\section*{Why does a contact edge collect $FL\tanh(w/2L)$ adatoms, and what is the smallest model that shows it?}

\textbf{Question.} Two parallel Pd contacts on graphite leave a bare strip of width $w$ between them. Pd adatoms appear on the strip at a rate $F$ per unit area, diffuse with coefficient $D$, and desorb after a mean time $\tau$ unless they first reach a contact, where they stick. In the steady state each edge is supposed to receive
\begin{equation}\label{eq:claim}
J_c=FL\tanh\frac{w}{2L},\qquad L=\sqrt{D\tau},
\end{equation}
atoms per unit length and time. Can I get this from a model with a handful of sites, solved by hand? Where does the hyperbolic tangent come from, why are the limits $Fw/2$ and $FL$, and what does the formula imply for keeping the graphite free of Pd during pulsed deposition?

\bigskip
\textbf{Answer.} One row of adsorption sites between two absorbing rows already gives a hyperbolic tangent, with two lengths in place of $L$. The same two lengths serve for any number of rows. Both tend to $L$ as the row spacing $a$ shrinks, and at every width the lattice supply exceeds your formula by a fraction of at most $a^2/8L^2$.

\subsection*{The model}

Assume one adsorption site per surface cell of graphite, so that the sites form a triangular lattice with lattice constant $a_g$. Take the contact edges to be straight, infinitely long, fixed in place and parallel to a nearest-neighbour direction. The sites then lie in rows $j=0,1,\dots,M$ with spacing $a=\sqrt3\,a_g/2$, and the width is $w=Ma$. The dynamics rests on four premises.

\begin{enumerate}
\item Adatoms appear uniformly at the rate $F$ per area. This rate counts free adsorbed Pd atoms, whatever reaction produces them.
\item On the free rows $1,\dots,M-1$ an adatom hops to each of its six neighbours at the rate $\Gamma$ and desorbs at the rate $1/\tau$.
\item Adatoms are independent: they do not block one another, pair up or meet traps.
\item Rows $0$ and $M$ belong to the contacts. An atom that gets there is incorporated and does not return.
\end{enumerate}

Two of the six neighbours lie in the atom's own row and two in each adjacent row. The rate of hopping to a given adjacent row is therefore $k=2\Gamma$. The mean square displacement across the rows grows as $2ka^2t$, which identifies $D$ and a dimensionless lifetime $s$:
\begin{equation}\label{eq:D}
D=ka^2=\tfrac32\Gamma a_g^2,\qquad s=k\tau=\frac{L^2}{a^2}.
\end{equation}
Let $n_j$ be the number of adatoms per area on row $j$, so that the row holds $an_j$ atoms per length. Arrival, hopping and desorption give
\begin{equation}\label{eq:rate}
\frac{dn_j}{dt}=F+k\,(n_{j+1}-2n_j+n_{j-1})-\frac{n_j}{\tau},\qquad n_0=n_M=0 .
\end{equation}

Each row receives the atoms that land within $a/2$ of it. Half of the band belonging to an edge row lies inside the strip, and by convention we count those atoms as part of the supply from the strip. Atoms that land on the contact outside the strip are not counted. The supply to the left edge, equal by symmetry to that to the right edge, is then
\begin{equation}\label{eq:Jdef}
J=akn_1+\frac{Fa}{2}.
\end{equation}

\subsection*{One free row}

For $M=2$ there is a single unknown. The steady state of Eq.~\eqref{eq:rate} reads $F=(2k+1/\tau)\,n_1$, so
\begin{equation}\label{eq:one}
n_1=\frac{F\tau}{1+2s},\qquad
J=Fa\left(\frac12+\frac{s}{1+2s}\right)=\frac{Fa}{2}\,\frac{1+4s}{1+2s}.
\end{equation}
This is a competition among three exits with rates $k$, $k$ and $1/\tau$. An atom on the middle row reaches a given edge with probability $s/(1+2s)$ and desorbs with probability $1/(1+2s)$. For $s\to\infty$ desorption drops out and $J\to Fa=Fw/2$: the two edges share what lands on the strip.

To find the hyperbolic tangent, ask how a disturbance of the density decays from row to row. Without the source $F$, the steady equation is solved by $n_j\propto e^{\pm\kappa j}$ provided that
\begin{equation}\label{eq:kappa}
2(\cosh\kappa-1)=\frac1s,\qquad\mbox{that is,}\qquad \sinh\frac{\kappa}{2}=\frac{a}{2L},
\end{equation}
with $\kappa>0$. It follows that $\tanh^2(\kappa/2)=1/(1+4s)$, and the doubling formula for the hyperbolic tangent gives
\begin{equation}
\frac{\tanh\kappa}{\tanh(\kappa/2)}=\frac{2}{1+\tanh^2(\kappa/2)}=\frac{1+4s}{1+2s}.
\end{equation}
The right side is the factor in Eq.~\eqref{eq:one}. Define a capture length $\Lambda$ and a decay length $\ell$ by
\begin{equation}\label{eq:lengths}
\Lambda=\frac a2\coth\frac\kappa2=\sqrt{L^2+\frac{a^2}{4}},\qquad
\ell=\frac a\kappa=\frac{a}{2\,\mathrm{arsinh}(a/2L)} .
\end{equation}
Since $w=2a$ makes $\kappa=w/2\ell$, the one-row result becomes, with no approximation,
\begin{equation}\label{eq:lattice}
J=F\Lambda\tanh\frac{w}{2\ell}.
\end{equation}

\subsection*{More rows, same formula}

The lengths $\Lambda$ and $\ell$ contain no reference to $M$, and Eq.~\eqref{eq:lattice} holds for every $M\ge2$. To see this, add to the constant solution $F\tau$ the symmetric combination of $e^{\pm\kappa j}$ that makes the density vanish on both edge rows:
\begin{equation}\label{eq:profile}
n_j=F\tau\left[1-\frac{\cosh\kappa(j-M/2)}{\cosh(\kappa M/2)}\right].
\end{equation}
The solution is unique, because a combination of $e^{\kappa j}$ and $e^{-\kappa j}$ that vanishes at both ends is zero. Put $j=1$, expand the numerator with the addition theorem and use Eq.~\eqref{eq:kappa}:
\begin{equation}
akn_1=Fas\left[1-\cosh\kappa+\sinh\kappa\,\tanh\frac{\kappa M}{2}\right]
=-\frac{Fa}{2}+F\Lambda\tanh\frac{w}{2\ell}.
\end{equation}
The last step uses $s\sinh\kappa=\frac12\coth(\kappa/2)$. The direct landing in Eq.~\eqref{eq:Jdef} cancels the term $-Fa/2$, which leaves Eq.~\eqref{eq:lattice}. The hyperbolic tangent thus arises from two exponentials, one decaying away from each edge: their difference sets the flux at the edge, and their sum is fixed by the boundary condition.

Two free rows give a check by hand. For $M=3$ symmetry makes $n_1=n_2$, so hops between the free rows cancel and $F=(k+1/\tau)\,n_1$. Then
\begin{equation}\label{eq:two}
J=\frac{Fa}{2}\,\frac{1+3s}{1+s}=\frac{Fa}{2}\,\frac{\tanh(3\kappa/2)}{\tanh(\kappa/2)},
\end{equation}
which is Eq.~\eqref{eq:lattice} with $w=3a$.

The meaning of $\Lambda$ follows from a single edge bordering an unbounded terrace. An atom on row $j$ next hops to one of the adjacent rows or desorbs, so its probability $p_j$ of being captured obeys $(2k+1/\tau)\,p_j=k\,(p_{j-1}+p_{j+1})$ with $p_0=1$. The bounded solution is $p_j=e^{-\kappa j}$, and summing over the landing rows gives
\begin{equation}
Fa\left(\frac12+\sum_{j=1}^{\infty}e^{-\kappa j}\right)=\frac{Fa}{2}\coth\frac\kappa2=F\Lambda .
\end{equation}
A lone edge therefore collects as many atoms as land on a band of width $\Lambda$.

\subsection*{Comparison with the general statement}

Let $a\to0$ at fixed $D$, $\tau$ and $w$, and measure $y$ from the middle of the strip. The steady form of Eq.~\eqref{eq:rate} and its solution with $n(\pm w/2)=0$ become
\begin{equation}\label{eq:cont}
Dn''-\frac n\tau+F=0,\qquad n(y)=F\tau\left[1-\frac{\cosh(y/L)}{\cosh(w/2L)}\right].
\end{equation}
By Fick's law the edge receives $-Dn'(w/2)=FL\tanh(w/2L)$, which is Eq.~\eqref{eq:claim}. Expanding for narrow and for wide strips,
\begin{equation}\label{eq:limits}
J_c=\frac{Fw}{2}\left(1-\frac{w^2}{12L^2}+\dots\right),\qquad
J_c=FL\left(1-2e^{-w/L}+\dots\right).
\end{equation}
On a narrow strip the supply is limited by the number of atoms that land. On a wide strip it is limited by the distance they travel before desorbing. The two asymptotes cross at $w=2L$, where $J_c=0.762\,FL$.

The lattice correction can be bounded at every width. Write $x=w/2L$, $u=\kappa/2$ and $\lambda=u/\sinh u<1$. Then $\Lambda=L\cosh u$ and $w/2\ell=\lambda x$, so that
\begin{equation}
\frac{J}{J_c}=\cosh u\;\frac{\tanh\lambda x}{\tanh x}.
\end{equation}
For positive argument the hyperbolic tangent is increasing and concave, which gives $\lambda\tanh x\le\tanh\lambda x\le\tanh x$. Hence
\begin{equation}\label{eq:bound}
1\le u\coth u\le\frac{J}{J_c}\le\sqrt{1+\frac{a^2}{4L^2}}\le1+\frac{a^2}{8L^2}.
\end{equation}
The bound depends on $a/L$ and not on the number of rows. A single free row reproduces Eq.~\eqref{eq:claim} within this margin, which closes as $a/L\to0$.

To see what a few rows do on a strip wider than $L$, treat the spacing as adjustable, with $a=w/M$ and $k=D/a^2$. Equation~\eqref{eq:lattice} then reads
\begin{equation}\label{eq:scaled}
\frac{J}{FL}=\sqrt{1+\frac{x^2}{M^2}}\;\tanh\left(M\,\mathrm{arsinh}\frac xM\right),
\end{equation}
with the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$w/L$ & $M=2$ & $M=3$ & $M=10$ & continuum\\
\hline
1 & $0.4722$ & $0.4667$ & $0.4625$ & $0.4621$\\
4 & $1.3333$ & $1.1467$ & $0.9822$ & $0.9640$\\
10 & $2.6852$ & $1.9419$ & $1.1179$ & $0.9999$\\
\hline
\end{tabular}
\end{center}

In each line the values fall toward the continuum result as rows are added. For one free row Eq.~\eqref{eq:scaled} reduces to $x(4+x^2)/(4+2x^2)$, which begins as $x-x^3/4$, against $x-x^3/3$ for $\tanh x$. At large $x$ it grows as $x/2$, because the direct landing $Fa/2=Fw/4$ survives when the hopping contribution vanishes. The plateau at $FL$ is reached for $a\ll L\ll w$, and that ordering requires many rows.

All curves of $J/FL$ against $w/L$ in the figure leave the origin along the same line, $J=Fw/2$, but only the continuum result levels off at $FL$, the limit that this line meets at $w=2L$. The lattice curves follow Eq.~\eqref{eq:scaled} at fixed $M=2$, $3$ and $10$, so the spacing $a=w/M$ grows with the width. They rise above the continuum curve as $a$ becomes comparable to $L$, which happens later the more rows there are.

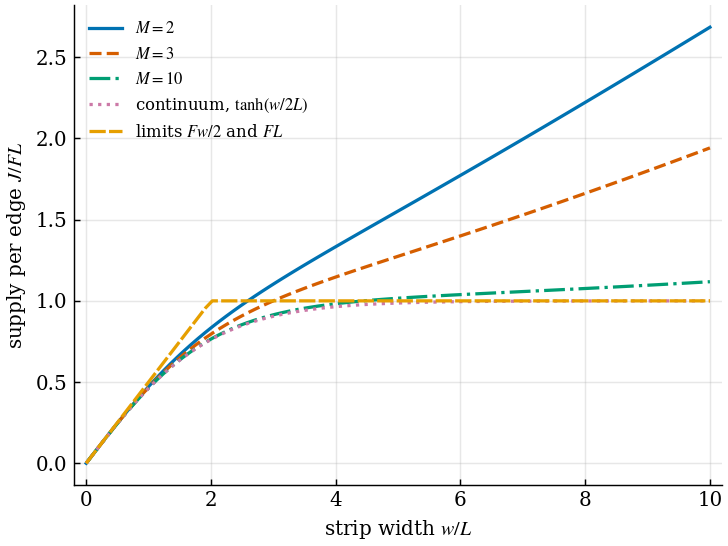

\subsection*{Numbers for Pd on graphite}

Take $a_g=2.461$~\AA\ (compiled value for 300~K, Wikipedia), used unchanged at the working temperature $T=500$~K, and an arrival rate $F=2\ \mathrm{nm^{-2}\,s^{-1}}$. Assume Arrhenius rates
\begin{equation}
\Gamma=\nu\,e^{-E_h/k_BT},\qquad \frac1\tau=\nu\,e^{-E_d/k_BT},
\end{equation}
with an assumed common prefactor $\nu=10^{13}\ \mathrm{s^{-1}}$, an assumed hop barrier $E_h=0.3$~eV and an assumed desorption barrier $E_d=0.6$~eV. The results below belong to this model and are not measured properties of Pd on graphite.

The row spacing is $a=0.213$~nm, the diffusion coefficient is $D=0.860\ \mathrm{nm^2/ns}$ and the lifetime is $\tau=112$~ns. These give $L=9.80$~nm and $s=2110$. By Eq.~\eqref{eq:profile} the density stays below $F\tau$, which corresponds to $1.17 \times 10^{-8}$ atoms per site. Equation~\eqref{eq:bound} limits the lattice correction to $59.2$ parts per million (ppm).

With one free row the strip is $0.426$~nm wide. An atom on that row desorbs with probability $2.37 \times 10^{-4}$, and Eq.~\eqref{eq:one} gives $J=0.4262\ \mathrm{nm^{-1}\,s^{-1}}$. The table extends this to wider strips by Eq.~\eqref{eq:lattice}. It also lists the captured fraction $\eta=2J/Fw$ and the density $n_{\mathrm{mid}}$ on the middle row.

\begin{center}
\begin{tabular}{cccccc}
\hline
$M$ & $w$ (nm) & $J$ ($\mathrm{nm^{-1}\,s^{-1}}$) & $\eta$ & $n_{\mathrm{mid}}/F\tau$ & $J/J_c-1$ (ppm)\\
\hline
$2$ & $0.426$ & $0.4262$ & $0.9999$ & $0.00024$ & $39.4$\\
$20$ & $4.26$ & $4.197$ & $0.9846$ & $0.02320$ & $40.0$\\
$100$ & $21.3$ & $15.60$ & $0.7319$ & $0.39476$ & $49.3$\\
$1000$ & $213$ & $19.60$ & $0.0919$ & $0.99996$ & $59.2$\\
\hline
\end{tabular}
\end{center}

The first line has $\eta$ close to 1, which is the limit $Fw/2$. The last has reached the plateau $FL=19.59\ \mathrm{nm^{-1}\,s^{-1}}$. In the continuum $\eta=\tanh(x)/x$, so half of the arriving atoms are captured at $w=3.83\,L=37.5$~nm.

\subsection*{Pulses and selectivity}

Let $F$ depend on time, with the strip empty before a pulse and left to empty after it, and keep $k$ and $\tau$ constant. Integrating Eq.~\eqref{eq:rate} over all time removes the derivative. The integrals $\int n_j\,dt$ then obey the steady equation with the dose $\Phi=\int F\,dt$ in place of $F$. Each edge therefore gains
\begin{equation}
Q=\Phi\,\Lambda\tanh\frac{w}{2\ell}
\end{equation}
atoms per length and pulse, whatever the pulse shape. A pulse of $0.5$~s at the rate used above delivers $7.80$ atoms per nanometre to each edge of the $21.3$~nm strip.

Capture also lowers the density left on the graphite. Summing the steady equations over the free rows gives the balance $Fw=2J+w\bar n/\tau$, where $\bar n=(a/w)\sum_j n_j$ is the mean density. Together with Eq.~\eqref{eq:profile} for even $M$, this yields
\begin{equation}\label{eq:mean}
\bar n=F\tau\,(1-\eta),\qquad n_{\mathrm{mid}}=F\tau\left[1-\frac{1}{\cosh(w/2\ell)}\right].
\end{equation}
In the continuum with $w\ll L$ the second expression tends to $Fw^2/8D$, which is independent of the desorption time.

Suppose now that unwanted nuclei form at a local rate proportional to $n^2$, slowly enough to leave the profile unchanged. In the middle of the $4.26$~nm strip that rate is lower than on an unbounded terrace by the factor $(F\tau/n_{\mathrm{mid}})^2=1900$. In the middle of the $213$~nm strip the reduction is less than one part in a thousand. By Eq.~\eqref{eq:mean}, this protection of narrow strips is tied to growth at the edges: lowering the mean adatom density by a fraction $\eta$ means adding the same fraction $\eta$ of the arriving Pd to the edges of the contacts.